## Forward Euler gives me too much oxide. Is that an accident of my step size?

I simulate a dry oxidation at 1000 °C that starts from 2 nm of oxide and lasts 3600 s. The growth law is Deal–Grove, $dx/dt = B/(A+2x)$, with the assumed model parameters $A$ = 160 nm and $B$ = 3 nm²/s for this temperature. Six equal forward Euler steps end at 54.12 nm, while the integrated law gives 52.38 nm. Can a different choice of steps turn the excess into a deficit? And is there a formula for the excess?

---

## Answer

No choice of positive steps turns it into a deficit, and there is a formula. The excess is fixed by the sum of the squared thickness increments. The problems below build this up and end with your run.

**Conventions.** $x$ is the oxide thickness, $x_0\ge 0$ its initial value, and $A>0$, $B>0$ are constant in time. The numerical thickness after $n$ steps is $x_n$, and $X=x_N$ is the last one. The solution of the differential equation is $x(t)$. Step $n$ has length $h_n>0$ and increment $d_n=x_{n+1}-x_n$, with $n=0,\dots,N-1$ and $\sum h_n=t$. Arithmetic is free of rounding. I use the abbreviation

$$G(x)=x^2+Ax .$$

### Problem 1: the quantity that grows linearly

Show that $G(x(t))$ grows at the constant rate $B$, and solve for $x(t)$.

**Solution.** By the chain rule,

$$\frac{dG}{dt}=(2x+A)\frac{dx}{dt}=B .$$

Integration from 0 to $t$ gives

$$G(x(t))=G(x_0)+Bt .$$

Completing the square and taking the non-negative root,

$$x(t)=-\frac A2+\sqrt{\left(x_0+\frac A2\right)^2+Bt}.$$

### Problem 2: what one Euler step does to $G$

Forward Euler sets $d_n=Bh_n/(A+2x_n)$. By how much does $G$ change in this step?

**Solution.** Factor the difference:

$$G(x_{n+1})-G(x_n)=d_n\,(x_{n+1}+x_n+A)=d_n\,(A+2x_n)+d_n^2 .$$

The Euler rule says $d_n(A+2x_n)=Bh_n$, so

$$G(x_{n+1})-G(x_n)=Bh_n+d_n^2 .$$

The first term is the change that the differential equation prescribes. The second is the surplus of the step.

### Problem 3: the whole run and the sign of its error

Sum the steps. Deduce the sign of $e=X-x(t)$ and express $e$ through the increments.

**Solution.** The left-hand sides telescope:

$$\boxed{X^2+AX=x_0^2+Ax_0+Bt+S,\qquad S=\sum_{n=0}^{N-1}d_n^2}$$

Subtracting the result of Problem 1 leaves $G(X)-G(x(t))=S$. Every $d_n$ is positive, so $S>0$. Since $G$ increases for $x\ge0$, it follows that $X>x(t)$ for any number of positive steps, equal or unequal.

Factoring $G(X)-G(x(t))=e\,(X+x(t)+A)$ gives the excess itself:

$$e=\frac{S}{A+X+x(t)} .$$

### Problem 4: how the excess shrinks with the step

Take equal steps, $h=t/N$. Bound $e$ before running anything, and find the limit of $e/h$ as $N\to\infty$ at fixed $t$.

**Solution.** *A bound.* The thickness grows, so the Euler rate falls from step to step and $d_n\le d_0=Bh/(A+2x_0)$. Therefore $S\le Nd_0^2$. With $X>x(t)$ in the denominator of $e$,

$$e<\frac{1}{N}\,\frac{1}{A+2x(t)}\left(\frac{Bt}{A+2x_0}\right)^2 .$$

*The limit.* Write $f(x)=1/(A+2x)$. Replacing one factor of each $d_n^2$ by $Bh\,f(x_n)$ gives

$$S=Bh\sum_{n=0}^{N-1}f(x_n)\,d_n .$$

This is a left Riemann sum of a decreasing function on the interval from $x_0$ to $X$. It exceeds the integral, and on each subinterval the surplus is less than $d_n[f(x_n)-f(x_{n+1})]$. With $d_n\le d_0$ the surpluses telescope:

$$\frac{Bh}{2}\ln\frac{A+2X}{A+2x_0}<S<\frac{Bh}{2}\ln\frac{A+2X}{A+2x_0}+Bh\,d_0\,[f(x_0)-f(X)] .$$

As $N\to\infty$, the bound on $e$ sends $X$ to $x(t)$, and $d_0$ goes to zero. Hence

$$\lim_{N\to\infty}\frac{e}{h}=\frac{B}{2\,(A+2x(t))}\ln\frac{A+2x(t)}{A+2x_0} .$$

For $t>0$ this limit is positive, so the excess is of first order in $h$.

### Problem 5: a step without surplus

Evaluate the rate at an intermediate thickness $x_n+\theta d_n$ with $0\le\theta\le1$:

$$d_n\,(A+2x_n+2\theta d_n)=Bh_n .$$

Which $\theta$ removes the error?

**Solution.** For $d_n\ge0$ the left-hand side rises from zero without bound, so there is one positive root $d_n$. Insert the rule into the factored difference of Problem 2:

$$G(x_{n+1})-G(x_n)=d_n(A+2x_n)+d_n^2=Bh_n+(1-2\theta)\,d_n^2 .$$

- $\theta=0$ is forward Euler, with surplus $+d_n^2$.
- $\theta=1$ is backward Euler, with $-d_n^2$, so its oxide is too thin.
- $\theta=\tfrac12$ gives $G(x_{n+1})-G(x_n)=Bh_n$, the law of Problem 1, for any step length.

For $\theta=\tfrac12$ the rule is a quadratic equation in $d_n$ with the positive root

$$d_n=\frac{2Bh_n}{A+2x_n+\sqrt{(A+2x_n)^2+4Bh_n}} .$$

### Problem 6: your oxidation

Apply the results to the run at 1000 °C from 2 nm, with $t$ = 3600 s and six equal steps of 600 s. How large is the excess, and how many equal forward Euler steps guarantee an excess below 0.1 nm?

**Solution.** The temperature enters through the assumed $A$ and $B$, so the numbers belong to this model. The Euler rule gives:

| $n$ | $x_n$ (nm) | $d_n$ (nm) | $d_n^2$ (nm²) |
|---|---|---|---|
| 0 | 2.00 | 10.98 | 120.5 |
| 1 | 12.98 | 9.68 | 93.7 |
| 2 | 22.66 | 8.77 | 76.9 |
| 3 | 31.42 | 8.08 | 65.2 |
| 4 | 39.50 | 7.53 | 56.7 |
| 5 | 47.03 | 7.08 | 50.2 |

The last step ends at $X$ = 54.12 nm. The last column adds up to $S$ = 463.2 nm², which lies between the bounds of Problem 4, 442.8 nm² and 489.6 nm².

Problem 1 gives $x(t)$ = 52.38 nm. The excess is therefore

$$e=\frac{S}{A+X+x(t)},$$

which evaluates to 1.74 nm and equals the difference of your two thicknesses. The limit in Problem 4, multiplied by $h$, gives the first-order estimate 1.63 nm.

Oxidation time $t$ is varied from 0 to 3600 s in the plot of the excess $e$, its first-order estimate and the upper bound of Problem 4, with six equal steps for every $t$ and fixed $x_0$ = 2 nm, $A$ = 160 nm and $B$ = 3 nm²/s. The excess grows with $t$; the estimate stays close below it, while the bound lies increasingly far above.

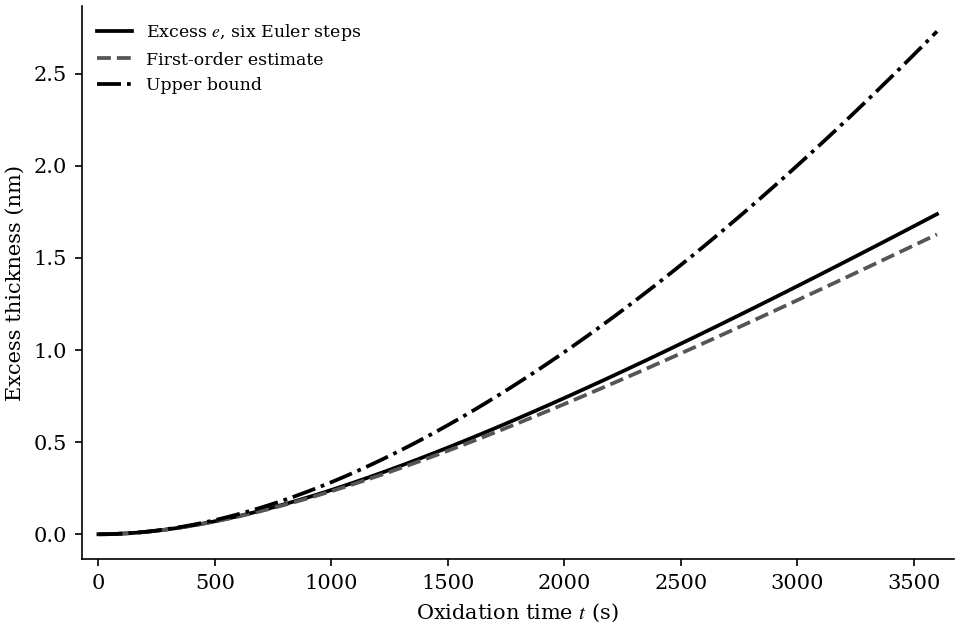

For the tolerance, require the bound of Problem 4 to be at most 0.1 nm:

$$N\ge\frac{1}{e_{\max}}\,\frac{1}{A+2x(t)}\left(\frac{Bt}{A+2x_0}\right)^2,\qquad e_{\max}=\text{tolerance}.$$

The smallest integer that satisfies this is $N$ = 164. This number is sufficient; the derivation does not show that it is necessary.

With $\theta=\tfrac12$ from Problem 5, a single step over the full 3600 s ends at 52.38 nm, the thickness of the integrated law. Replacing the forward Euler increment by that square-root formula removes the excess from your run.